\section*{Boron dose loss under a growing oxide: marginal comments on an inverse problem}

\paragraph{1. The readings and the question.}
A boron predeposition is driven in during steam oxidation at 1100~$^\circ$C. The following readings are made for the exercise and rounded as data are. $Q$ is the boron dose left in the silicon.

\begin{center}
\begin{tabular}{cc}
$t$ (s) & $Q$ (cm$^{-2}$)\\ \hline
3600 & 2.00 × 10¹⁴\\
7200 & 1.07 × 10¹⁴\\
14400 & 5.69 × 10¹³
\end{tabular}
\end{center}

At the last time $t_3$ the oxide thickness is $x_3=$ 1410~nm, and the boron concentration on the silicon side of the interface is $C_3=$ 2.20 × 10¹⁷~cm$^{-3}$. The independent relative standard errors are 2\% for each dose, 3\% for $C_3$ and 1\% for $x_3$. Wanted are the parabolic constant $B$, the segregation coefficient $m$ and the boron diffusivity $D$.

The premises are: oxide thickness $x_o=\sqrt{Bt}$; constant $D$ in silicon; no boron diffusion in the oxide; $m$ equal to the interface concentration in silicon divided by that in oxide; readings taken in the long-time regime. Oxide of thickness $x_o$ consumes silicon of thickness $a x_o$, with an assumed $a=$ 0.44.

\paragraph{2. ``Mass balance at the interface'': two terms, not one.}
Measure $x$ from the original silicon surface. The interface lies at $s=a\sqrt{Bt}$. With $C_s=C(s,t)$, differentiating $Q=\int_s^\infty C\,dx$ and using $C_t=DC_{xx}$ gives $\dot Q=-C_s\dot s-DC_x(s)$. New oxide takes up boron at concentration $C_s/m$ and keeps it, so
\begin{equation}
\dot Q=-\frac{C_s}{m}\,\dot x_o ,\qquad
D\,C_x(s)=C_s\,\dot s\left(\frac{1}{am}-1\right).
\label{balance}
\end{equation}

\paragraph{3. ``Try a similarity solution'': where the Hermite function enters.}
Put $\eta=x/(2\sqrt{Dt})$ and $C=t^{-(n+1)/2}e^{-\eta^2}g(\eta)$. The diffusion equation becomes
\begin{equation}
g''-2\eta g'+2ng=0 ,
\label{hermite}
\end{equation}
and the interface rests at $\eta=L=\tfrac{a}{2}\sqrt{B/D}$. One solution grows as $e^{\eta^2}\eta^{-n-1}$ and has no finite norm $\int_L^\infty e^{-\eta^2}g^2d\eta$. The other is $g=H_n$, for non-integer $n$ defined by
\begin{equation}
H_n(\eta)=2^n\sqrt\pi\left[\frac{M(-\frac n2,\frac12,\eta^2)}{\Gamma(\frac{1-n}{2})}
-\frac{2\eta\,M(\frac{1-n}{2},\frac32,\eta^2)}{\Gamma(-\frac n2)}\right],
\end{equation}
where $M$ is Kummer's function. Since $\dot s=L\sqrt{D/t}$ and $H_n'=2nH_{n-1}$, the second relation in (\ref{balance}) reads
\begin{equation}
\frac{n\,H_{n-1}(L)}{H_n(L)}=\frac{L}{am}.
\label{eigen}
\end{equation}
The factor $t^{-(n+1)/2}$ in $C$ and the width $\sqrt{Dt}$ combine to $Q\propto t^{-n/2}$.

\paragraph{4. ``Take the smallest root'': why.}
With $\psi=e^{-\eta^2/2}g$, equation (\ref{hermite}) becomes $-\psi''+(\eta^2-1)\psi=2n\psi$. The potential grows without bound, so the spectrum is discrete. The modes are orthogonal with weight $e^{-\eta^2}$. Let the layer at some $t_0>0$ have bounded concentration and finite depth. It is then a sum of modes, each decaying in dose as $t^{-n_j/2}$. The lowest mode has $g_0>0$, and its amplitude is proportional to $\int_L^\infty C(\eta,t_0)\,g_0\,d\eta>0$. It therefore survives at long times, and $n$ is the smallest non-negative root of (\ref{eigen}). Conversely, a mode positive on $\eta\ge L$ is the lowest one.

\paragraph{5. ``For small $L$'': the limit step.}
As $B/D\to0$ at fixed $a$ and $m$, both $L$ and $n$ tend to zero. With $H_{-1}(0)=\sqrt\pi/2$ and $H_0=1$, (\ref{eigen}) becomes $n\sqrt\pi/2\simeq L/(am)$, hence
\begin{equation}
n\simeq\frac1m\sqrt{\frac{B}{\pi D}} .
\label{small}
\end{equation}

\paragraph{6. From readings to $B$, $n$ and $m$.}
The thickness gives $B=x_3^2/t_3=$ 138~nm$^2$/s. The doses give
\begin{equation}
n=\frac{2\ln(Q_1/Q_3)}{\ln(t_3/t_1)} ,
\end{equation}
which is 1.81. The times are equally spaced in $\ln t$, so with equal relative errors the least-squares slope of $\ln Q$ does not contain $Q_2$. The middle reading is a check: the power law requires $Q_2=\sqrt{Q_1Q_3}=$ 1.07 × 10¹⁴~cm$^{-2}$, and the reading agrees within its standard error.

Insert $\dot Q=-nQ/(2t)$ and $\dot x_o=x_o/(2t)$ in (\ref{balance}). The diffusivity drops out:
\begin{equation}
mn=\kappa,\qquad \kappa=\frac{C_3x_3}{Q_3}.
\label{kappa}
\end{equation}
Thus $\kappa=$ 0.545 and $m=\kappa/n=$ 0.301.

\paragraph{7. From $n$ and $\kappa$ to $D$: one admissible $L$.}
Let $p(L)=H_{n-1}(L)/H_n(L)$. Equation (\ref{eigen}) becomes
\begin{equation}
p(L)=\frac{L}{a\kappa}.
\label{inverse}
\end{equation}
The lowest mode requires $L$ beyond the largest zero $\eta_0$ of $H_n$. There $p>0$, because $e^{-L^2}H_{n-1}(L)=\int_L^\infty e^{-\eta^2}H_n\,d\eta$. The recurrences give
\begin{equation}
p'=2Lp-1-2np^2 .
\label{riccati}
\end{equation}
Wherever $p'=0$, differentiation gives $p''=2p>0$. A stationary point would thus be a minimum, after which $p$ could not turn down again. But $p\simeq1/(2L)\to0$ at large $L$, so $p$ has no stationary point and falls from infinity at $\eta_0$ to zero. The right side of (\ref{inverse}) rises, and exactly one root exists. Here $\eta_0=$ 0.595, $L=$ 0.695, and
\begin{equation}
D=\frac{a^2B}{4L^2}
\end{equation}
is 13.8~nm$^2$/s. With these parameters the small-$L$ form (\ref{small}) would give $n=$ 5.93 instead of 1.81; the full condition is needed for this inversion.

The small-$L$ form (\ref{small}) is compared with the smallest root $n$ of the full condition (\ref{eigen}) as $L$ varies, with $a=$ 0.44 and $m=$ 0.301 held fixed. The two curves merge as $L\to0$, but the full root soon bends below the straight line of the small-$L$ form. At the inferred $L=$ 0.695, marked by the vertical line, they are far apart.

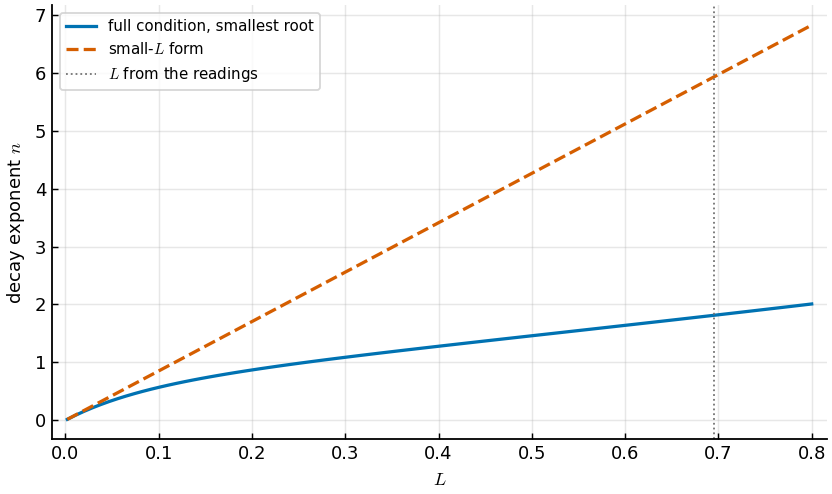

\paragraph{8. ``Errors follow by differentiation'': the derivative with respect to degree.}
Let $w=\partial p/\partial n$ at fixed $L$. Differentiating (\ref{riccati}) gives $w'=(2L-4np)w-2p^2$. The integrating factor $e^{-L^2}H_n^2$ leads to
\begin{equation}
\Lambda\equiv\frac wp=\frac{2e^{L^2}}{H_n(L)H_{n-1}(L)}\int_L^\infty e^{-\eta^2}H_{n-1}^2\,d\eta .
\end{equation}
Write $q_1,q_3,c,\xi$ for the relative errors of $Q_1,Q_3,C_3,x_3$, and $\nu=2/\ln(t_3/t_1)$. With $a$ and the times held fixed, first order gives $\delta n=\nu(q_1-q_3)$ and $\delta\ln\kappa=c+\xi-q_3$. Differentiating (\ref{inverse}) and eliminating $p'$ by (\ref{riccati}) yields
\begin{equation}
\delta\ln L=\frac{c+\xi-q_3+\Lambda\nu(q_1-q_3)}{S},\qquad
S=1+amn+2L^2\left(\frac1{am}-1\right).
\end{equation}
Therefore
\begin{align}
\delta\ln m&=c+\xi-\frac{\nu}{n}\,q_1-\left(1-\frac{\nu}{n}\right)q_3,\\
\delta\ln D&=2\left(1-\frac1S\right)\xi-\frac{2c}{S}-\frac{2\Lambda\nu}{S}\,q_1+\frac{2(1+\Lambda\nu)}{S}\,q_3 .
\end{align}
Here $\Lambda=$ 5.37 and $S=$ 7.58. The coefficients are squared, weighted with the variances of the readings and summed. The shared reading $Q_3$ enters each sum once, with its combined coefficient.

\paragraph{9. Answer.}
\begin{center}
\begin{tabular}{lcc}
quantity & value & standard error\\ \hline
$n$ & 1.81 & 0.041\\
$B$ (nm$^2$/s) & 138 & 2.8\\
$m$ & 0.301 & 0.011\\
$D$ (nm$^2$/s) & 13.8 & 0.89
\end{tabular}
\end{center}
The two doses contribute 91\% of the variance of $D$, while the interface concentration contributes 71\% of the variance of $m$. A better $D$ thus calls first for better doses, and a better $m$ for a better interface concentration. These values belong to the model with the assumed $a$.